Response of the levels of an octahedral s-orbital cluster

Question
A model Au₆ cluster has one s orbital on each corner of a regular octahedron. How do the two gaps between its three levels respond when
(a) the cluster contracts uniformly,
(b) coupling between opposite corners is switched on,
(c) overlap between neighbours is switched on,
(d) a uniform potential is applied?
Each change is made separately.

Conventions
The orbitals φ₁ … φ₆ are real, normalised and equivalent, and the one-electron Hamiltonian H is spin-independent. Write H(k,l) = ⟨φₖ|H|φₗ⟩ and S(k,l) = ⟨φₖ|φₗ⟩, with S positive definite. Let e = H(1,1). For neighbours, S = s and H = es − t; for opposite corners, S = v and H = ev − u. Positive t and u favour equal signs on the two sites. The reference cluster has s = v = u = 0 and an assumed t = 1 eV.

Result
If the site representation contains each of its irreducible representations Γⱼ once, the levels are

Eⱼ = Σ_R χⱼ(R)* H(1,R1) / Σ_R χⱼ(R)* S(1,R1),

where R runs over the symmetry group and R1 is the site to which R carries site 1. For the octahedron, with the labels of the rotation group O,

E(A₁) = e − (4t + u)/(1 + 4s + v), onefold
E(T₁) = e + u/(1 − v), threefold
E(E) = e + (2t − u)/(1 − 2s + v), twofold

The lower gap is L = E(T₁) − E(A₁) and the upper gap is U = E(E) − E(T₁). In the reference cluster L = 4t = 4 eV and U = 2t = 2 eV.

Prediction by reasoning
(a) Contraction raises t in the model used here. Since t is the sole energy scale of the reference gaps, both grow by the same factor, and L gains twice as much energy as U.
(b) Opposite corners have equal amplitudes in A₁ and E, and opposite amplitudes in T₁. Positive u therefore lowers A₁ and E by u and raises T₁ by u. L grows by 2u and U shrinks by 2u.
(c) At fixed t, overlap increases the norm of the in-phase A₁ combination and reduces that of E. Division by the norm brings A₁ closer to e and pushes E away from it, while T₁ stays put. L shrinks and U grows. To first order in s the changes are −16ts and +4ts.
(d) A uniform potential energy w adds wS to H, not just w to its diagonal. Every quotient rises by w, so neither gap changes, whatever the overlap.

Calculation
(a) Assume t ∝ exp(−d/λ), where d is the neighbour distance and λ = 1 Å is an assumed decay length. Shortening d by 0.05 Å gives
L = 4.21 eV, a rise of 0.205 eV;
U = 2.10 eV, a rise of 0.103 eV.

(b) With an assumed u = 0.1 eV,
L = 4t + 2u = 4.20 eV, a rise of 0.200 eV;
U = 2t − 2u = 1.80 eV, a fall of 0.200 eV.
The upper gap closes at u = t.

(c) With an assumed s = 0.1,
L = 4t/(1 + 4s) = 2.86 eV, a fall of 1.14 eV;
U = 2t/(1 − 2s) = 2.50 eV, a rise of 0.500 eV.
The first-order estimates are a fall of 1.60 eV and a rise of 0.400 eV. The two gaps become equal at s = 1/8.

How well do the first-order estimates follow the two gaps as the overlap s grows? The plot shows L and U with their first-order estimates against s, at fixed t = 1 eV and u = v = 0. Both estimates fall below the full gaps, the one for L by more, so the estimated gaps cross at a smaller overlap than the true crossing at s = 1/8.

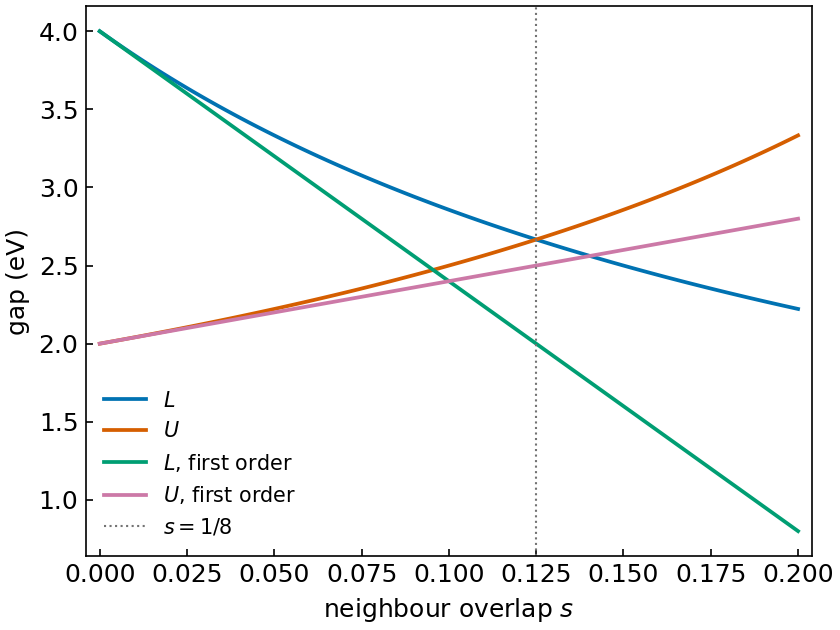

(d) For w = 0.5 eV all three levels rise by 0.5 eV, and both gap changes are zero.

Proof
Each rotation permutes the orbitals: Rφ₁ = φ_R1. With dⱼ the dimension of Γⱼ and g the order of the group, the projection of φ₁ is

Pⱼφ₁ = (dⱼ/g) Σ_R χⱼ(R)* φ_R1.

It is nonzero: otherwise Pⱼφₖ would vanish for every site k, since Pⱼ commutes with the rotations that connect the sites, and Γⱼ would be absent. Because Γⱼ occurs once, Schur's lemma makes every vector of its subspace a solution with the same energy Eⱼ. Hence ⟨φ₁|H|Pⱼφ₁⟩ = Eⱼ⟨φ₁|Pⱼφ₁⟩. The last bracket equals the squared norm of Pⱼφ₁ and is positive. Cancelling dⱼ/g gives the quotient.

For O, g = 24. The rotations are sorted by where they carry site 1:

same site: identity, one C₂, two C₄
neighbours: eight C₃, four C₄, four C₂′
opposite site: two C₂, two C₂′

Here C₂ is the square of a C₄. In the order identity, C₃, C₂, C₄, C₂′ the characters are

A₁: 1, 1, 1, 1, 1
T₁: 3, 0, −1, 1, −1
E: 2, −1, 2, 0, 0

The numbers of fixed sites are 6, 0, 2, 2, 0. Their products with the characters, summed over the group and divided by 24, give one each of A₁, T₁ and E, which fill all six dimensions. The character sums over the three sets of rotations are

A₁: 4, 16, 4
T₁: 4, 0, −4
E: 4, −8, 4

Dividing by 4 gives the weights 1, 4, 1; 1, 0, −1; and 1, −2, 1 for the same-site, neighbour and opposite-site elements. Inserting H and S with these weights yields the three levels.